# Incubation delay from pinhole opening of a native oxide

**Model and conventions.** A silicon surface is covered by a thin closed oxide. At $t=0$ a vapour that etches silicon is admitted. The following premises hold in all problems.

- Pinholes of zero initial radius appear independently and at random, with a constant mean number $g$ per unit area of oxide and unit time.
- Each pinhole opens as a disc whose radius grows at the constant speed $u$. Where discs meet, they merge.
- The surface is treated as an unbounded uniform plane, so area fractions equal probabilities at a fixed point.
- Silicon recedes vertically at the constant speed $v$ from the moment its spot is exposed. Covered silicon does not recede, and there is no lateral etching of silicon under the oxide.
- The mean etched depth $h(t)$ is averaged over the whole area, covered spots counting with depth zero.

The abbreviation $K=\pi g u^2/3$ is used throughout. Since $g$ has the dimension 1/(length² time), $K$ has the dimension 1/time³.

## Problem 1: The covered fraction

(a) Show that pinholes may formally be allowed to appear on already open area too, without changing the open region.

(b) Find the mean number of pinholes that could have exposed a given point $P$ by time $t$.

(c) Derive the covered fraction $\theta(t)$.

### Solution

**(a)** Let a formal pinhole $j$ appear at time $s_j$ inside a disc that started at time $s_i$. The distance between the two centres is then at most $u(s_j-s_i)$. At a later time $t$, every point of disc $j$ lies within $u(t-s_j)$ of its own centre. By the triangle inequality its distance from centre $i$ is at most

$$u(t-s_j)+u(s_j-s_i)=u(t-s_i).$$

Disc $j$ therefore stays inside disc $i$ and adds no open area. With the formal pinholes included, the appearances form a Poisson process of constant density $g$ over the plane and time.

**(b)** A pinhole that appears at time $s$ has the radius $u(t-s)$ at time $t$. It has exposed $P$ if its centre lies within this distance of $P$. The mean number of such pinholes is

$$m(t)=\int_0^t g\,\pi u^2(t-s)^2\,ds=\frac{\pi g u^2t^3}{3}=Kt^3 .$$

The same number follows by summing over distance. A pinhole at distance $r$ must appear before $t-r/u$, which gives

$$m(t)=\int_0^{ut}2\pi r\,g\left(t-\frac ru\right)dr=\pi g u^2t^3\left(1-\frac23\right)=\frac{\pi g u^2t^3}{3}.$$

**(c)** Divide the region of space and time counted in (b) into $n$ independent cells, each with the mean number $m/n$. For large $n$ the probability that a cell is empty is $1-m/n$ up to terms of order $1/n^2$. The probability that all cells are empty is

$$\lim_{n\to\infty}\left(1-\frac mn\right)^n=e^{-m}.$$

Point $P$ is covered exactly when all cells are empty. Hence

$$\boxed{\theta(t)=\exp\left(-\frac{\pi g u^2t^3}{3}\right)}$$

## Problem 2: The time at which a spot is exposed

Let $T$ be the exposure time of a fixed spot. Find its probability density, its mean $\tau$ and its mean square.

### Solution

The spot is covered at time $t$ if $T>t$, so $\Pr(T>t)=\theta(t)=e^{-Kt^3}$. The density is

$$p(t)=-\frac{d\theta}{dt}=3Kt^2e^{-Kt^3}.$$

Integration by parts gives the mean. The boundary term $t\,\theta(t)$ vanishes at $t=0$ and for $t\to\infty$:

$$\tau=\int_0^\infty t\,p(t)\,dt=\int_0^\infty e^{-Kt^3}dt .$$

Substitute $x=Kt^3$, so that $t=K^{-1/3}x^{1/3}$ and $dt=\tfrac13K^{-1/3}x^{-2/3}dx$:

$$\tau=\frac{K^{-1/3}}{3}\int_0^\infty x^{-2/3}e^{-x}dx=\frac{K^{-1/3}}{3}\,\Gamma\left(\tfrac13\right)=\Gamma\left(\tfrac43\right)K^{-1/3}.$$

The last step uses $\Gamma(z+1)=z\,\Gamma(z)$. With $K$ written out,

$$\tau=\Gamma\left(\tfrac43\right)\left[\frac{3}{\pi g u^2}\right]^{1/3}.$$

The same substitution turns $p(t)\,dt$ into $e^{-x}dx$, and the mean square is

$$\langle T^2\rangle=K^{-2/3}\int_0^\infty x^{2/3}e^{-x}dx=\Gamma\left(\tfrac53\right)K^{-2/3}.$$

The numerical factor in the mean is $\Gamma(4/3)=$ 0.8930. At $t=\tau$ the exponent is $K\tau^3=\Gamma(4/3)^3$, so the fraction 0.491 of the area is still covered at the mean exposure time.

## Problem 3: Mean etched depth and late-time delay

(a) Express $h(t)$ through $\theta$.

(b) Show that $h(t)$ approaches the line $v(t-\tau)$, and bound the difference.

(c) Find the leading term of $h(t)$ for small $t$.

(d) Tabulate the scaled depth $h/(v\tau)$ against $t/\tau$.

### Solution

**(a)** At time $s$ the fraction $1-\theta(s)$ of the area recedes at speed $v$, while the rest stands still. With $h(0)=0$,

$$h(t)=v\int_0^t\left[1-\theta(s)\right]ds .$$

**(b)** Split the integral of $\theta$ into the full integral, which is $\tau$, and its tail:

$$h(t)=v\left[t-\tau+R(t)\right],\qquad R(t)=\int_t^\infty e^{-Ks^3}ds .$$

In the tail $s^2/t^2\ge1$. Multiplying the integrand by this factor gives a bound that can be integrated:

$$0<R(t)<\int_t^\infty\frac{s^2}{t^2}e^{-Ks^3}ds=\frac{e^{-Kt^3}}{3Kt^2}.$$

The bound tends to zero for $t\to\infty$. The late-time depth is therefore a straight line of slope $v$ that meets the time axis at $\tau$:

$$\boxed{h(t)\to v(t-\tau),\qquad \tau=\Gamma\left(\tfrac43\right)\left[\frac{3}{\pi g u^2}\right]^{1/3}}$$

The delay $\tau$ is a time. The corresponding loss of depth, compared with silicon that is bare from the start, is $v\tau$. Because $R>0$, the mean depth lies above the line at every finite time.

**(c)** For small $s$, $1-e^{-Ks^3}=Ks^3-\tfrac12K^2s^6+\dots$ Integration of the first term gives

$$h(t)\simeq\frac{vKt^4}{4}=\frac{\pi g u^2v\,t^4}{12}.$$

**(d)** With $y=s/\tau$ and $K\tau^3=\Gamma(4/3)^3$,

$$\frac{h}{v\tau}=\int_0^{t/\tau}\left[1-e^{-\Gamma(4/3)^3y^3}\right]dy .$$

This function contains no parameter of the oxide or the etch.

The scaled mean depth $h/(v\tau)$ is plotted against $t/\tau$, together with the late-time line and the depth of silicon that is bare from the start. The full curve starts flat, stays above the late-time line and merges with it at about $t=2\tau$. From there on it runs parallel to the line for bare silicon, later by the delay $\tau$.

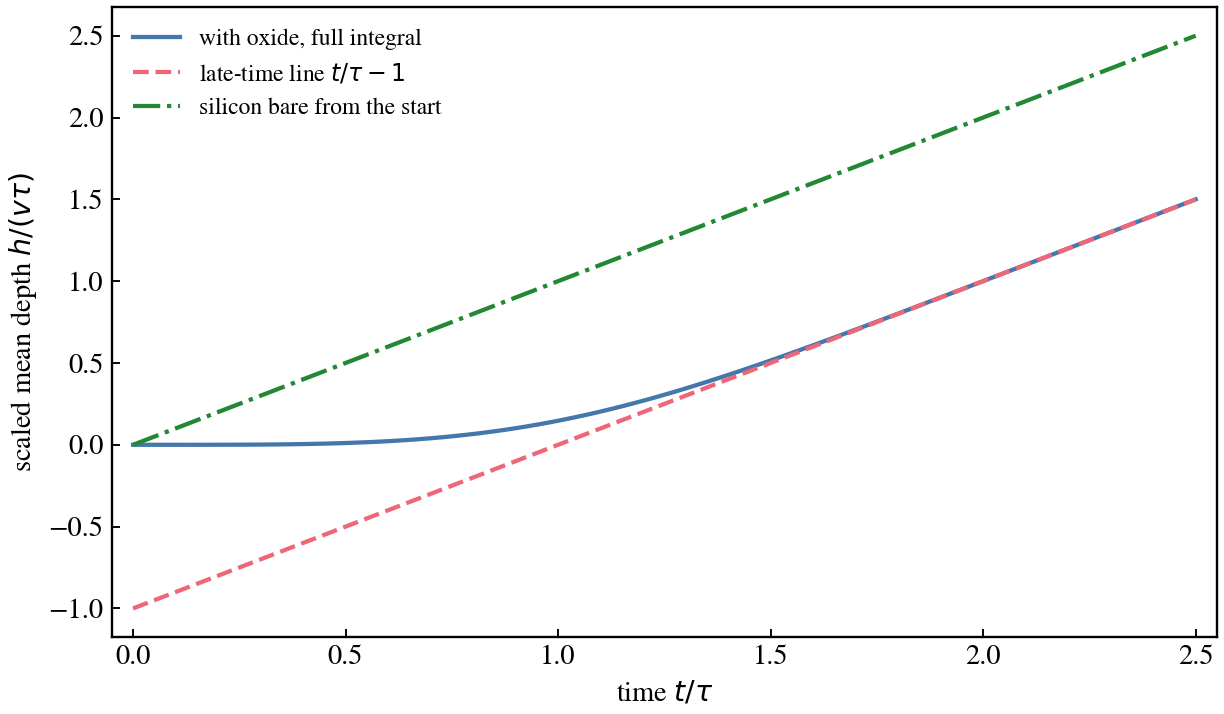

| $t/\tau$ | covered fraction | $h/(v\tau)$ | line $t/\tau-1$ |
|---|---|---|---|
| 1/2 | 0.9148 | 0.0108 | −1/2 |
| 1 | 0.4906 | 0.1471 | 0 |
| 3/2 | 0.0904 | 0.5155 | 1/2 |
| 2 | 0.0034 | 1.0004 | 1 |

## Problem 4: The depth spread left by incubation

Spots exposed early are etched deeper than spots exposed late. Find the late-time standard deviation of the local depth, taken over the surface.

### Solution

The local depth is $D=v\,(t-T)_+$, where $(a)_+$ means $a$ for $a>0$ and zero otherwise. It can be written as

$$\frac Dv=t-T+(T-t)_+ .$$

The last term is nonzero for covered spots alone. Its mean square is

$$\left\langle (T-t)_+^2\right\rangle=2\int_t^\infty(s-t)\,\theta(s)\,ds,$$

which tends to zero for $t\to\infty$. The standard deviation of a sum differs from that of its first part by at most the standard deviation of the second part. The spread of $D/v$ therefore tends to that of $T$. From the two moments in Problem 2,

$$\sigma_D\to v\sqrt{\langle T^2\rangle-\tau^2}=vK^{-1/3}\sqrt{\Gamma\left(\tfrac53\right)-\Gamma\left(\tfrac43\right)^2}.$$

Relative to the lost depth this is a pure number:

$$\frac{\sigma_D}{v\tau}\to\sqrt{\frac{\Gamma(5/3)}{\Gamma(4/3)^2}-1}$$

Its value is 0.363. Within the model, further etching does not remove the spread, because all exposed spots recede at the same speed.

## Problem 5: Pit density and the two oxide parameters

The delay contains $g$ and $u$ in the combination $gu^2$, so it cannot determine both.

(a) Show that each pinhole formed in the oxide leaves one local maximum of the etched depth, and find the slope of the pit around it.

(b) Find the final number $N$ of such pits per unit area.

(c) Express $g$ and $u$ through $N$ and $\tau$.

### Solution

**(a)** Let pinhole $i$ form in the oxide at position $\mathbf x_i$ and time $s_i$. In a small enough neighbourhood of $\mathbf x_i$ its own edge arrives before any other. There the exposure time is $s_i+r/u$, with $r$ the distance from $\mathbf x_i$, and the depth is

$$D=v\left(t-s_i-\frac ru\right).$$

This is a cone with its deepest point at $\mathbf x_i$ and a wall slope of magnitude $v/u$. Any other exposed point was reached by the edge of some pinhole $i$ at a distance $r>0$. A small step towards $\mathbf x_i$ leads to an earlier exposure and a greater depth, so such a point is no local maximum. Pits and pinholes formed in the oxide thus correspond one to one.

**(b)** Per unit of total area, pinholes form in the remaining oxide at the rate $g\,\theta(t)$. Up to time $t$ their number is

$$N(t)=g\int_0^t\theta(s)\,ds=g\left[\tau-R(t)\right],$$

and the final value is

$$N=g\tau=\Gamma\left(\tfrac43\right)\left[\frac{3g^2}{\pi u^2}\right]^{1/3}.$$

**(c)** The first relation gives $g=N/\tau$. Insert this into $K\tau^3=\Gamma(4/3)^3$:

$$\frac{\pi}{3}\,\frac N\tau\,u^2\tau^3=\Gamma\left(\tfrac43\right)^3 .$$

Solving for $u$ completes the pair:

$$g=\frac N\tau,\qquad u=\frac1\tau\sqrt{\frac{3\,\Gamma(4/3)^3}{\pi N}} .$$

## Problem 6: Silicon after a brief HF vapour clean

A brief HF vapour clean leaves a thin, still closed residual oxide on a model silicon wafer. The etching vapour is then admitted, and the premises above apply. The exercise gives these readings:

- mean etched depth 115 nm at 90 s;
- mean etched depth 235 nm at 150 s;
- pit density 1.6 × 10⁸ $\mathrm{cm^{-2}}$, counted at the second time.

(a) Find $v$ and $\tau$, treating both depths as late-time values.

(b) Find $g$ and $u$.

(c) Check that the late-time treatment is consistent.

(d) Find the depth spread and the pit slope.

(e) Find the time needed for a mean depth of 100 nm, and the depth reached if the delay is ignored.

(f) A longer clean is assumed to raise $g$ by a factor of 8, with a closed oxide and unchanged $u$ and $v$. Find the new delay, pit density and etching time for the same mean depth.

### Solution

**(a)** Two points on the late-time line give its slope and its intercept on the time axis:

$$v=\frac{h_2-h_1}{t_2-t_1},\qquad \tau=t_1-\frac{h_1}{v}.$$

The results are $v=$ 2 nm/s and $\tau=$ 32.5 s. The lost depth is $v\tau=$ 65 nm.

**(b)** The relations of Problem 5 give

- $g=N/\tau=$ 4.92 × 10⁶ $\mathrm{cm^{-2}\,s^{-1}}$;
- $u=$ 20.1 nm/s.

**(c)** With these values, $K=\pi gu^2/3=$ 2.07 × 10⁻⁵ $\mathrm{s^{-3}}$. At the first reading $Kt_1^3=$ 15.1. The bound of Problem 3 then limits the deviation from the line to

$$vR(t_1)<\frac{v\,e^{-Kt_1^3}}{3Kt_1^2},$$

which is 1.1 × 10⁻⁶ nm. The bound decreases with time, so it is smaller still at the second reading. Both depths may be placed on the line, and the pit count at the second time may be taken as final.

**(d)** Problem 4 gives the late-time standard deviation $\sigma_D=$ 23.6 nm. The pit walls have the slope $v/u=$ 0.0997.

**(e)** On the late-time line the depth $d$ is reached at

$$t_d=\frac dv+\tau,$$

which is 82.5 s. The deviation of the mean depth from the line at this time is below 4.1 × 10⁻⁵ nm, so the use of the line is justified.

If the delay is ignored, the etch is stopped at $d/v=$ 50 s. The full integral of Problem 3 gives a mean depth of 35.8 nm at that time, and the fraction 0.0748 of the area is still covered by oxide.

**(f)** Since $\tau\propto g^{-1/3}$ at fixed $u$, a factor of 8 in $g$ halves the delay to 16.2 s. The pit density $N=g\tau$ rises by the factor $8\cdot\tfrac12=4$, to 6.40 × 10⁸ $\mathrm{cm^{-2}}$. The depth spread is proportional to $\tau$ and is halved to 11.8 nm. The etching time for the same mean depth becomes

$$t_d'=\frac dv+\frac\tau2,$$

which is 66.2 s. The bound on the deviation from the line is smaller here than in (e). The longer clean thus shortens the etch by $\tau/2$ and leaves more numerous pits with a smaller depth spread.